# Threshold aluminium fraction: the role of the channel Fermi energy

## 1. Model and conventions

An undoped AlGaN barrier of thickness $d$ and aluminium fraction $x$ fills $-d<z<0$. GaN fills $z>0$. The elementary charge is $q>0$, fields are $z$ components, and $n_s$ is the number of channel electrons per unit area.

1. **Permittivities.** The absolute permittivities along $z$ are $\varepsilon$ in the barrier, independent of $x$, and $\varepsilon_c$ in the channel.
2. **Charges.** The step in polarisation leaves a bound sheet charge $\sigma=ax$ at $z=0$, with $a>0$. The GaN holds no charge besides the electron gas, and the field vanishes as $z\to\infty$.
3. **Band edges.** One Fermi level runs through the structure. At the surface the conduction-band edge lies $q\phi_b$ above it. At $z=0$ the edge drops by $\Delta E_c$ from barrier to GaN. The combination of the two is linear in composition, $\phi_b-\Delta E_c/q=u_0+u_1x$, with $u_0>0$ and $A\equiv ad-\varepsilon u_1>0$.
4. **Electrons.** They occupy one parabolic valley of mass $m$, with two spin states and zero-temperature statistics. Their wave functions vanish at $z=0$.

The quantities $a$, $u_0$, $u_1$, $\varepsilon$ and $m$ are model parameters, with assumed values listed in Section 7.

The *channel Fermi energy* $E_F$ is the height of the Fermi level above the GaN conduction-band edge at $z=0^+$. The assumption to be examined is $E_F=0$.

## 2. Where the assumption enters

**Gauss's law.** The half-space $z>0$ holds the charge $-qn_s$ per unit area and has no field at infinity. This fixes the field $F$ at $z=0^+$. The jump condition $\varepsilon_cF-\varepsilon F_b=\sigma$ then fixes the barrier field $F_b$, which is uniform because the barrier is undoped:

$$F=\frac{qn_s}{\varepsilon_c},\qquad F_b=\frac{qn_s-\sigma}{\varepsilon}. \tag{1}$$

**Band-edge balance.** Within each layer the slope of the conduction-band edge is $q$ times the field. Measure the edge from the Fermi level. It starts at $q\phi_b$, changes by $qF_bd$ across the barrier, drops by $\Delta E_c$, and arrives at $-E_F$:

$$q\phi_b+qF_bd-\Delta E_c=-E_F. \tag{2}$$

Insert (1) and the two linear laws, and solve for the density:

$$n_s=\frac{ax}{q}-\frac{\varepsilon}{qd}\left(u_0+u_1x+\frac{E_F}{q}\right). \tag{3}$$

**The assumption.** Equation (3) has two unknowns, $n_s$ and $E_F$. Setting $E_F=0$ closes it. Call the resulting density $n_0$ and collect the terms in $x$:

$$n_0=\frac{(ad-\varepsilon u_1)(x-x_{\min})}{qd},\qquad x_{\min}=\frac{\varepsilon u_0}{ad-\varepsilon u_1}. \tag{4}$$

This is the threshold law at fixed barrier thickness. Since $A>0$, the density $n_0$ is positive for $x>x_{\min}$. The threshold lies in the range of alloy compositions if $A>\varepsilon u_0$.

**Without the assumption.** Subtracting (4) from (3) gives

$$n_s+KE_F=n_0,\qquad K=\frac{\varepsilon}{q^2d}. \tag{5}$$

Here $K$ is the barrier capacitance per unit area divided by $q^2$. Each unit of Fermi energy removes $K$ electrons per unit area from the channel. The relative loss is

$$\frac{n_0-n_s}{n_0}=\frac{E_F}{qV_0},\qquad V_0=\frac{qn_0d}{\varepsilon}=\frac{axd}{\varepsilon}-u_0-u_1x. \tag{6}$$

So the assumption requires $E_F\ll qV_0$. The voltage $V_0$ is the drop that the polarisation charge alone would produce across the barrier, less the part needed to bring the channel edge down to the Fermi level. It vanishes at threshold. The size of the correction there depends on how $E_F$ vanishes with $n_s$, which the next section supplies.

## 3. The Fermi energy of the channel

One more premise specifies the well.

5. **Triangular well.** The electrons move in the potential energy $qFz$ for $z>0$, with $F$ the interface field of (1), and they occupy the lowest subband.

**Confinement.** The motion along $z$ obeys

$$-\frac{\hbar^2}{2m}\psi''+qFz\,\psi=E\psi,\qquad \psi(0)=0.$$

With the length $\ell=(\hbar^2/2mqF)^{1/3}$ and the variable $\xi=z/\ell-E/(qF\ell)$ this becomes Airy's equation, $d^2\psi/d\xi^2=\xi\psi$. The solution that decays at large $z$ is $\mathrm{Ai}(\xi)$. The wall at $z=0$ requires $\mathrm{Ai}(-E/qF\ell)=0$, so

$$E_j=\zeta_j\,qF\ell=\zeta_j\left(\frac{\hbar^2q^2F^2}{2m}\right)^{1/3}, \tag{7}$$

where $-\zeta_j$ are the zeros of $\mathrm{Ai}$. The first two are $\zeta_0$ = 2.338 and $\zeta_1$ = 4.088. With $F$ from (1), the lowest level is

$$E_0=\gamma\,n_s^{2/3},\qquad \gamma=\zeta_0\left(\frac{\hbar^2q^4}{2m\varepsilon_c^2}\right)^{1/3}. \tag{8}$$

**Mean depth.** The Hellmann–Feynman theorem gives $\partial E_0/\partial F=q\bar z$, with $\bar z$ the mean distance of an electron from the interface. Since $E_0\propto F^{2/3}$,

$$\bar z=\frac{2E_0}{3qF}=\frac23\,\zeta_0\,\ell\;\propto\;n_s^{-1/3}. \tag{9}$$

A more dilute gas sits deeper in the GaN.

**Filling.** In the plane, a Fermi disc of radius $k_F$ holds $n_s=2\pi k_F^2/(2\pi)^2=k_F^2/2\pi$ electrons per unit area, spin included. Its edge lies $\hbar^2k_F^2/2m=n_s/D$ above $E_0$, where $D=m/\pi\hbar^2$ is the density of states of a subband. Adding the two parts,

$$E_F(n_s)=\gamma\,n_s^{2/3}+\frac{n_s}{D}. \tag{10}$$

Both terms are positive, increase with $n_s$, and vanish at $n_s=0$.

**Range of one subband.** The second subband is empty while $n_s/D<E_1-E_0$. The left side grows as $n_s$ and the right side as $n_s^{2/3}$, so the condition is an upper limit on the density:

$$n_s<n_{\rm sub}=(\zeta_1-\zeta_0)^3\,D^3\,\frac{\hbar^2q^4}{2m\varepsilon_c^2}. \tag{11}$$

## 4. The first correction

Insert (10) into (5):

$$(1+\beta)\,n_s+n_*^{1/3}n_s^{2/3}=n_0. \tag{12}$$

Two constants appear, both independent of $x$. The filling term gives a pure number, and the confinement term gives a density:

$$\beta=\frac KD=\frac{d_Q}{d},\qquad d_Q=\frac{\pi\hbar^2\varepsilon}{mq^2},\qquad n_*=(K\gamma)^3=\frac{\zeta_0^3\,\hbar^2\varepsilon^3}{2mq^2\varepsilon_c^2\,d^3}. \tag{13}$$

For $x>x_{\min}$ put $w=n_s/n_0$ and $\nu=(n_*/n_0)^{1/3}$. Equation (12) becomes

$$(1+\beta)\,w+\nu\,w^{2/3}=1. \tag{14}$$

The assumption $E_F=0$ corresponds to $\beta=\nu=0$ and $w=1$.

**Expansion.** Count $\beta$ and $\nu$ as small quantities of first order and write $w=1+w_1+w_2+\dots$, so that $w^{2/3}=1+\tfrac23w_1+\dots$. The terms of first and second order in (14) give

$$w_1+\beta+\nu=0,\qquad w_2+\left(\beta+\tfrac23\nu\right)w_1=0.$$

With $\eta=\beta+\nu$, the solutions are $w_1=-\eta$ and $w_2=\eta\,(\beta+\tfrac23\nu)$. The density corrected to first order is

$$\boxed{\,n_1=n_0(1-\eta),\qquad \eta=\frac{d_Q}{d}+\left(\frac{n_*}{n_0}\right)^{1/3}=\frac{E_F(n_0)}{qV_0}\,} \tag{15}$$

The last form follows from $\eta=KE_F(n_0)/n_0$. It is the loss (6) with the Fermi energy evaluated at the uncorrected density.

Three consequences follow from (13) and (15):

- The correction lowers the density.
- The filling part $\beta$ is the same at every composition. The confinement part $\nu$ falls as $(x-x_{\min})^{-1/3}$, so halving it takes eight times the distance from threshold.
- At fixed $n_0$, both parts scale as $1/d$.

**Remainder.** The left side of (14) increases with $w$. It is zero at $w=0$ and exceeds 1 at $w=1$, so there is one root, and it lies in $0<w<1$. In that interval $w<w^{2/3}<1$. Replacing $w^{2/3}$ by $w$ in (14) gives $(1+\eta)w<1$. Writing (14) as $1-w=\beta w+\nu w^{2/3}$ and replacing both powers by 1 gives $1-w<\eta$. Hence

$$1-\eta<\frac{n_s}{n_0}<\frac1{1+\eta},\qquad 0<\frac{n_s-n_1}{n_0}<\frac{\eta^2}{1+\eta}. \tag{16}$$

These bounds hold for any $\eta>0$. The first correction overstates the loss, by less than $\eta^2n_0$.

**The correction as an added thickness.** By (9) and (1), $E_0=\tfrac32qF\bar z=\tfrac32q^2n_s\bar z/\varepsilon_c$. The confinement term of (5) is therefore $KE_0=\tfrac32(\varepsilon/\varepsilon_c)\,n_s\bar z/d$, and (12) reads

$$n_s=\frac{A\,(x-x_{\min})}{q\left[d+d_Q+\tfrac32(\varepsilon/\varepsilon_c)\,\bar z\right]}. \tag{17}$$

This has the form of (4), with two lengths added to $d$ in the denominator. The length $\bar z$ is taken at the density $n_s$. Comparison with (12) shows that $n_*$ is the density at which the confinement length $\tfrac32(\varepsilon/\varepsilon_c)\bar z$ equals the barrier thickness.

## 5. Consequences for the threshold

**Position.** The left side of (12) rises monotonically from zero as $n_s$ rises from zero. A positive solution therefore exists for $n_0>0$, and none exists for $n_0\le0$. In the latter case the channel is empty, and (5) places the Fermi level at $E_F=n_0/K\le0$, at or below the band edge. Under premises 1–5 the threshold stays at the $x_{\min}$ of (4).

**Onset.** The expansion (15) needs $\eta\ll1$, while $\nu$ diverges as $x\to x_{\min}$. Near threshold, rescale (12) with

$$t=\left(\frac{n_s}{n_*}\right)^{1/3},\qquad s=\frac{n_0}{n_*}=\frac{x-x_{\min}}{x_*},\qquad x_*=\frac{qd\,n_*}{A}.$$

The result is the cubic

$$t^2+(1+\beta)\,t^3=s. \tag{18}$$

For $s\ll1$ the quadratic term leads. One iteration gives $t=\sqrt s\,[1-\tfrac12(1+\beta)\sqrt s+O(s)]$, and cubing gives

$$n_s=n_*\left(\frac{x-x_{\min}}{x_*}\right)^{3/2}\left[1-\tfrac32(1+\beta)\sqrt s+O(s)\right]. \tag{19}$$

The linear onset of (4) becomes a power $3/2$, with zero slope at threshold. The ratio $n_s/n_0$ tends to zero as $\sqrt s$, so the relative loss tends to 1. In terms of (6), $E_F$ approaches $qV_0$: close to threshold the available voltage goes into raising the subband. The scale of this region in composition is $x_*$.

**Composition needed for a given density.** Solved for $x$, equation (5) is explicit:

$$x=x_{\min}+\frac{qd}{A}\left[n_s+KE_F(n_s)\right]. \tag{20}$$

The term in $E_F$ is the extra aluminium fraction needed, beyond the prediction of (4), to reach the density $n_s$. With $\varepsilon/A=x_{\min}/u_0$ it is

$$\Delta x=\frac{\varepsilon E_F}{qA}=x_{\min}\,\frac{E_F(n_s)}{qu_0}. \tag{21}$$

Thus $\Delta x/x_{\min}$ compares $E_F$ with $qu_0$, whereas the relative loss of density compares it with $qV_0$.

**Slope.** Differentiate (20). From (10), $dE_F/dn_s=2E_0/3n_s+1/D$. The factor $\tfrac23$ cancels the $\tfrac32$ that appears in (17):

$$\frac{dn_s}{dx}=\frac{A}{q\left[d+d_Q+(\varepsilon/\varepsilon_c)\,\bar z\right]}. \tag{22}$$

The slope is below the value $A/qd$ of (4). It increases with $x$, because $\bar z$ shrinks as the density grows. The curve $n_s(x)$ is therefore convex.

**Extrapolated threshold.** The tangent to $n_s(x)$ at a working point meets the axis $n_s=0$ at $x_t=x-n_s\,dx/dn_s$. In (20), the terms linear in $n_s$ drop out of this combination. The confinement term leaves $E_0-\tfrac23E_0=\tfrac13E_0$. Hence

$$x_t=x_{\min}\left(1+\frac{E_0(n_s)}{3qu_0}\right). \tag{23}$$

A straight-line extrapolation from finite density overestimates the threshold. The excess is set by the confinement energy at the working point and contains no contribution from the filling energy.

## 6. A bound for the self-consistent well

Replace premise 5 by the Hartree description: the electrons move in their own electrostatic potential energy $U(z)$, with $U(0)=0$, and may occupy any number of subbands. Premises 1–4 stay, and with them (5). Label the quantities of this well by H, and let its density be $n^{\rm H}>0$.

1. By Gauss's law, the field at depth $z$ is $q/\varepsilon_c$ times the number of electrons per unit area beyond $z$. It lies between zero and the interface field $F$. Hence $0\le U(z)\le qFz$.
2. Take the Airy ground state as a trial function. The variational principle and step 1 give $0<E_0^{\rm H}\le\gamma\,(n^{\rm H})^{2/3}$.
3. The lowest subband holds at most all the electrons, so $D\,(E_F^{\rm H}-E_0^{\rm H})\le n^{\rm H}$. Together with step 2 this gives $0<E_F^{\rm H}\le E_F(n^{\rm H})$, where $E_F(n)$ is the function (10).
4. Equation (5) now gives $n^{\rm H}<n_0\le n^{\rm H}+KE_F(n^{\rm H})$. The function $n+KE_F(n)$ increases with $n$ and equals $n_0$ at the root $n_s$ of (12).

It follows that

$$n_s\le n^{\rm H}<n_0. \tag{24}$$

The loss computed with the triangular well is an upper bound on the loss in the Hartree well. By (16), $\eta$ is an upper bound on both relative losses. Since $n_s$ and $n_0$ both vanish at $x_{\min}$ and are positive above it, the Hartree well has the same threshold.

## 7. Size for a 30 nm barrier on GaN

**Inputs.** The barrier thickness is $d$ = 30 nm. For the channel, $\varepsilon_c/\varepsilon_0$ = 10.4, the static dielectric constant of GaN along the $c$ axis (compiled value at 300 K, Ioffe Institute). The model takes $z$ along $c$ and uses this value unchanged. The other parameters are assumed:

| Parameter | Assumed value |
|---|---|
| Polarisation coefficient $a$ | 0.08 C/m² |
| Offset $u_0$ | 1.0 V |
| Coefficient $u_1$ | −0.5 V |
| Barrier permittivity $\varepsilon/\varepsilon_0$ | 10 |
| Electron mass $m/m_e$ | 0.2 |

All results below belong to this model, with the triangular well of premise 5.

**Constants.** Equation (4) gives $x_{\min}$ = 0.0362 and a slope $A/qd$ = 5.09 × 10¹³ cm⁻² per unit of $x$. Equation (5) gives $K$ = 1.84 × 10¹² cm⁻² eV⁻¹. From (13), $d_Q$ = 0.661 nm, $\beta$ = 0.0220 and $n_*$ = 4.61 × 10⁹ cm⁻². The limit (11) is $n_{\rm sub}$ = 1.80 × 10¹⁴ cm⁻², above every density in the table that follows.

**Dependence on composition.** The column $n_1$ is the first-order result (15), and $n_s$ is the root of (12). The loss is $1-n_s/n_0$.

| $x$ | $n_0$ (cm⁻²) | $\eta$ (%) | $n_1$ (cm⁻²) | $n_s$ (cm⁻²) | Loss (%) |
|---|---|---|---|---|---|
| 0.04 | 1.92 × 10¹¹ | 31.0 | 1.32 × 10¹¹ | 1.43 × 10¹¹ | 25.4 |
| 0.05 | 7.01 × 10¹¹ | 20.9 | 5.54 × 10¹¹ | 5.73 × 10¹¹ | 18.2 |
| 0.10 | 3.24 × 10¹² | 13.4 | 2.81 × 10¹² | 2.85 × 10¹² | 12.2 |
| 0.25 | 1.09 × 10¹³ | 9.72 | 9.81 × 10¹² | 9.89 × 10¹² | 9.06 |
| 0.35 | 1.60 × 10¹³ | 8.81 | 1.45 × 10¹³ | 1.46 × 10¹³ | 8.26 |

The relative loss falls with $x$. The absolute loss $KE_F(n_s)$ grows, because $E_F$ grows with the density. In every row the confinement part $\nu$ exceeds the filling part $\beta$.

**Working point $x$ = 0.25.** At the uncorrected density, the confinement energy is 0.443 eV and the filling energy is 0.130 eV. Their sum is to be compared with $qV_0$ = 5.90 eV. The first correction is about a tenth of the density: $\eta$ = 9.72 %, of which 7.51 percentage points come from confinement and 2.20 from filling.

The remainder $(n_s-n_1)/n_0$ is 0.66 %. The second-order term $w_2$ gives 0.70 %, and the bound (16) is 0.86 %.

At the corrected density, $E_F$ = 0.534 eV. This is more than half of the term $q(u_0+u_1x)$ = 0.875 eV that it accompanies in (3). The polarisation term, $qaxd/\varepsilon$ = 6.78 eV, exceeds $q(u_0+u_1x)$ by $qV_0$, and by (6) the loss is $E_F/qV_0$ = 9.06 %. The mean depth is $\bar z$ = 1.61 nm, and the two lengths in (17) add 2.99 nm to the barrier thickness. By (22), the slope is 93.1 % of the uncorrected one.

**Range for a given tolerance.** For a tolerance $\delta>\beta$, equation (15) turns the condition $\eta<\delta$ into

$$x>x_{\min}+\frac{x_*}{(\delta-\beta)^3}. \tag{25}$$

Here $x_*$ = 9.06 × 10⁻⁵. A tolerance $\delta$ = 0.2 requires $x$ > 0.0523, and $\delta$ = 0.1 requires $x$ > 0.228. For $\delta$ = 0.05 the right side of (25) exceeds 1, so no composition meets the condition.

**Threshold.** The scale $x_*$ of the curved onset is 0.25 % of $x_{\min}$. At $x=x_{\min}+x_*$, the cubic (18) gives $n_s/n_0$ = 0.425. At the working point $x$ = 0.25, the extra aluminium fraction (21) is $\Delta x$ = 0.0194. The tangent drawn there meets the axis at $x_t$ = 0.0412, which is 13.9 % above the threshold $x_{\min}$ = 0.0362 at which the gas first appears.

The relative loss $1-n_s/n_0$ from the root of (12) is plotted against $x-x_{\min}$ for $d$ = 30 nm and the parameters above, together with the bounds $\eta$ and $\eta/(1+\eta)$ that follow from (16). Far from threshold the three curves run close together and stay above the filling part $\beta$ = 2.20 %. Within about $x_*$ of threshold the first-order result $\eta$ exceeds the whole density and diverges, while the full loss levels off as $n_s/n_0$ tends to zero.

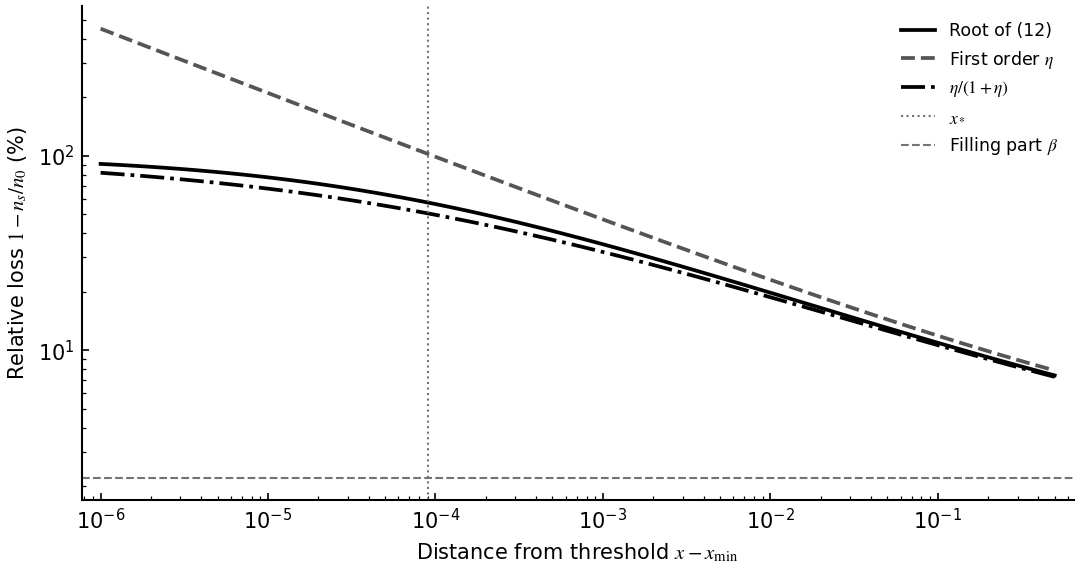

